Constant capillary pressure and humidity-independent work of adhesion

STATEMENT

Two parallel, flat, wettable plates stand at gap D in the vapour of a liquid, at temperature T and relative saturation H = p_v/p_s with 0 < H < 1. Here p_v is the vapour pressure and p_s the saturation pressure over a flat liquid surface. For water vapour, H is the relative humidity. Let γ be the surface tension of the liquid, θ < π/2 its contact angle on the plates, Vm its molar volume and R the gas constant. Under premises 1 to 6 below, the following holds.

(a) The plates attract each other with a pressure that does not depend on the gap:

P = (RT/Vm) ln(1/H) for 0 < D < Dc, and zero for D > Dc.

(b) The attraction ends at the critical gap

Dc = 2γ cos θ / P = 2γ cos θ Vm / [RT ln(1/H)].

(c) The reversible work per area that separates the plates from D → 0 to any gap beyond Dc is

W = 2γ cos θ,

which does not contain H.

Conventions. P is positive for attraction. W is the work done on the plates per area of one plate. The contact angle is measured through the liquid. The limit D → 0 is taken with liquid in the gap, so that both solid–liquid interfaces are still present at its lower end. Consequence 4 treats direct contact of the solids.

PREMISES

1. Separation is isothermal and so slow that liquid and vapour stay in equilibrium. The surrounding vapour is a reservoir of fixed chemical potential μ.

2. The vapour is a pure ideal gas. The liquid is incompressible and remains a continuum down to D → 0.

3. The ratio ε = Vm p_s/(RT), which compares the molar volume of the liquid with that of the saturated vapour, is taken to zero in (a) and in the second form of (b). Step 1 gives the bound on the term dropped.

4. The tensions γ, γ_SL (solid–liquid) and γ_SV (solid–vapour) do not depend on H or D. They obey Young's equation, γ_SV − γ_SL = γ cos θ, and the contact angle has no hysteresis.

5. The plates are rigid, long strips of width L with square edges. Results are per area in the limit L/D → ∞.

6. Gravity and direct forces between the solids across the gap are left out.

PROOF

Step 1. The pressure in the liquid.

At constant temperature the Gibbs–Duhem relation for a pure substance reads dμ = v dp, where v is the molar volume. Both phases have the same chemical potential μ_s at the pressure p_s. Integration from p_s gives

vapour, v = RT/p: μ = μ_s + RT ln(p_v/p_s) = μ_s + RT ln H,

liquid, v = Vm: μ = μ_s + Vm (p_l − p_s),

where p_l is the pressure in the liquid. Equilibrium requires equal μ, hence

p_l = p_s − (RT/Vm) ln(1/H).

The vapour presses on the outer faces of the plates with p_v = H p_s, and the liquid presses on the inner faces with p_l. The difference is

P = p_v − p_l = (RT/Vm) ln(1/H) − p_s (1 − H).

To bound the second term, write ln(1/H) as the integral of 1/t from t = H to t = 1. The integrand exceeds 1 inside this interval, so ln(1/H) > 1 − H. The ratio of the second term to the first is therefore

ε (1 − H)/ln(1/H) < ε.

With ε → 0 this leaves P = (RT/Vm) ln(1/H). The gap D has not entered: the reservoir fixes μ, μ fixes p_l, and p_l fixes P.

Step 2. The grand potential of a filled and of an empty gap.

At fixed T, μ and total volume, the equilibrium state minimises the grand potential Ω, and the reversible work done on the system equals the change of Ω. A bulk phase of pressure p and volume V contributes −pV, and an interface contributes its tension times its area.

Let the plates, each of area A, be enclosed with vapour in a fixed total volume V_t, not counting the volume of the solids. If liquid fills the gap,

Ω_filled = −p_l A D − p_v (V_t − A D) + 2γ_SL A + C,

where C is the constant contribution of the outer faces. If vapour fills the gap,

Ω_empty = −p_v V_t + 2γ_SV A + C.

Subtract the common constant −p_v V_t + C and divide by A. The grand potentials per area are

ω_filled(D) = 2γ_SL + P D,

ω_empty = 2γ_SV.

The edges do not alter these expressions in the limit of wide plates. A circular meniscus that spans the gap has chord D and is at most a semicircle. Its length is at most πD/2, and the area between arc and chord is at most πD²/8. Per unit length of edge its contribution is thus bounded by γπD/2 + PπD²/8. Division by the width L makes it vanish as L/D → ∞ at fixed D.

Step 3. Which state is stable.

Let a fraction f of the plate area be bridged by liquid, with 0 ≤ f ≤ 1. The grand potential per area is then

ω(f, D) = f ω_filled + (1 − f) ω_empty = 2γ_SV + f [P D − 2(γ_SV − γ_SL)].

Young's equation turns this into

ω(f, D) = 2γ_SV + f (P D − 2γ cos θ).

The expression is linear in f, so its minimum lies at an end of the interval unless the bracket vanishes. For P D < 2γ cos θ the minimum is at f = 1, and the gap is full. For P D > 2γ cos θ it is at f = 0, and the gap is empty. The change occurs at

Dc = 2γ cos θ / P,

which is the first form of (b). Inserting P from Step 1 gives the second form.

Step 4. The meniscus agrees with the constant pressure.

The Young–Laplace equation for a long straight meniscus gives the radius of curvature r = γ/P. This radius is the same at every gap, because P is. Let the arc meet each plate at the angle φ. Along the arc, the tangent turns from −(π/2 − φ) to π/2 − φ relative to the normal of the plates. The projection of the arc on this normal is the gap:

D = ∫ r cos ψ dψ = 2r cos φ, with ψ from −(π/2 − φ) to π/2 − φ.

Since Dc = 2r cos θ, it follows that

cos φ = (D/Dc) cos θ.

For D < Dc this gives θ < φ < π/2. A contact line on the flat inner face would advance, because φ exceeds θ, so the line moves out to the edge of the plate. To pass a square edge and advance on the side face it would need φ > θ + π/2, which is not reached. The meniscus therefore stays at the edge and adjusts its angle, while its radius and the pressure remain constant. At D = Dc the angle has fallen to θ and the line is free to recede. This is the gap at which Step 3 exchanges the full state for the empty one.

Step 5. Force and work.

The minimum of ω over f is

ω_min(D) = 2γ_SV + min(0, P D − 2γ cos θ).

Its derivative with respect to D is the attractive force per area. It equals P for D < Dc and zero for D > Dc, which proves (a) and agrees with the balance of pressures in Step 1. Integrating the force gives

W = ∫ P dD from 0 to Dc = P Dc = 2γ cos θ.

The single point D = Dc, where f is undetermined and the force is finite, adds nothing to the integral. This proves (c).

The saturation cancels because it enters through P alone, and P multiplies a range that is inversely proportional to P. For the same reason (c) does not need ε → 0. The full expression for P from Step 1, which is positive for ε < 1, gives the same W with Dc = 2γ cos θ/P. ∎

CONSEQUENCES

1. Force and range are exchanged. Raising H lowers P in proportion to ln(1/H) and lengthens Dc by the inverse factor. The area under the force curve is conserved.

2. The limit of saturation depends on the order of operations. The work from D → 0 to a fixed gap D is

w(D) = min(P D, 2γ cos θ).

If H → 1 at fixed D, then P → 0 and w(D) → 0. If the plates are first separated beyond Dc and H → 1 is taken afterwards, the work remains 2γ cos θ. The two results are compatible because Dc grows without bound as H → 1.

3. A stand-off restores the dependence on H. Suppose that rigid spacers of negligible area fraction prevent the plates from coming closer than D0 < Dc. The integral then starts at D0:

W(D0) = P (Dc − D0) = 2γ cos θ (1 − D0/Dc) = 2γ cos θ − D0 (RT/Vm) ln(1/H).

Its derivative with respect to H is D0 RT/(Vm H), which is positive, so the work rises with saturation. It reaches zero when H is lowered to

H0 = exp[−2γ cos θ Vm/(RT D0)],

where Dc = D0. The independence of H in (c) thus belongs to the limit D0/Dc → 0.

4. Direct contact adds a term without H. Let the two solid–liquid interfaces be replaced at contact by one solid–solid interface of tension γ_SS, also independent of H. Creating the liquid-filled gap from this contact costs 2γ_SL − γ_SS. The total work of separation in vapour is

2γ_SL − γ_SS + 2γ cos θ = 2γ_SV − γ_SS,

by Young's equation. The capillary work 2γ cos θ is the part supplied by the liquid bridge.

NUMERICAL ILLUSTRATION

Two flat alumina plates stand in ethanol vapour at 80 percent saturation and 298 K. They are represented by a model system with these assumed parameters: surface tension γ = 22 mN/m, molar volume Vm = 60 cm³/mol, contact angle θ = 20° and saturation pressure p_s = 8 kPa. The results are those of the model.

Attractive pressure: P = (RT/Vm) ln(1/H) = 9.21 MPa.

Critical gap: Dc = 2γ cos θ/P = 4.49 nm.

Work of separation from D → 0: W = P Dc = 2γ cos θ = 41.3 mJ/m².

The pressure in the liquid is p_l = p_s − (RT/Vm) ln(1/H) = −9.21 MPa. Its negative sign means that the liquid is under tension. The term dropped from P is smaller than the fraction ε = 1.9 × 10⁻⁴ of the pressure kept.

Lowering the saturation to 40 percent raises the pressure to 37.8 MPa and shortens the critical gap to 1.09 nm. Their product is again 41.3 mJ/m².

The work rises in a straight line up to the critical gap, more steeply at the lower saturation, and both lines end on the same plateau 2γ cos θ. Plotted is the work w(D) of separating the plates from D → 0 to the gap D, at 40 and 80 percent saturation, with T = 298 K, γ = 22 mN/m, Vm = 60 cm³/mol and θ = 20° held fixed. The slope of each rising line is the constant pressure P.

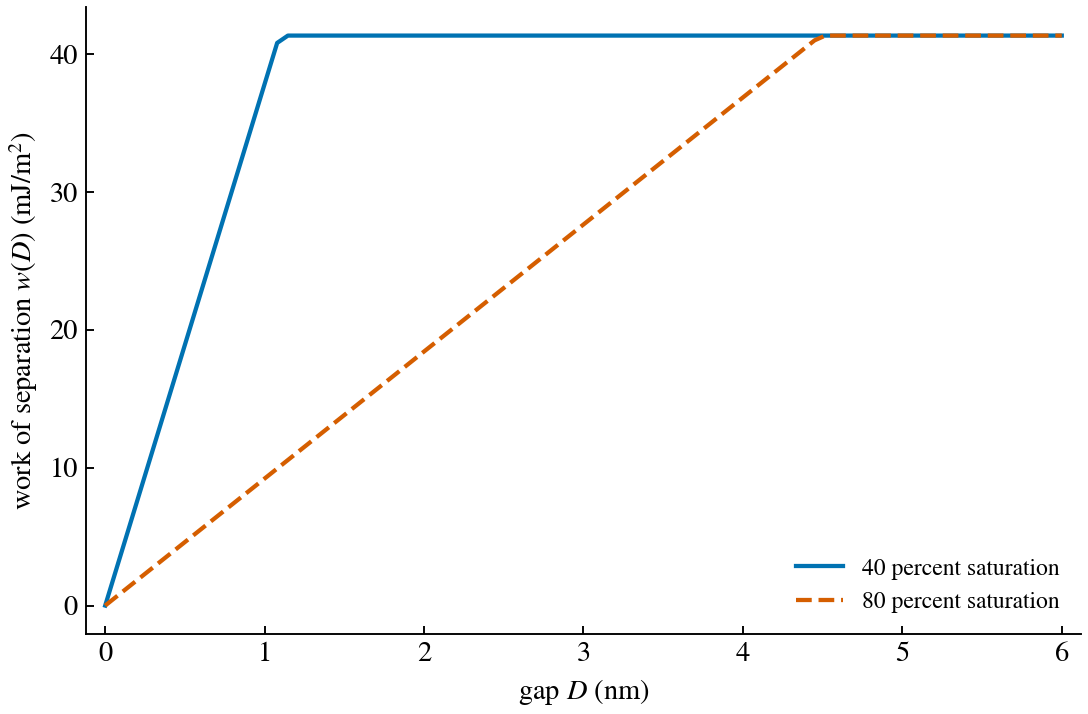

With spacers of assumed height D0 = 0.5 nm, the work is 36.7 mJ/m² at 80 percent and 22.4 mJ/m² at 40 percent. The same pair of plates thus has a work of separation independent of saturation when it starts from D → 0, and one that rises with saturation when it starts from the stand-off.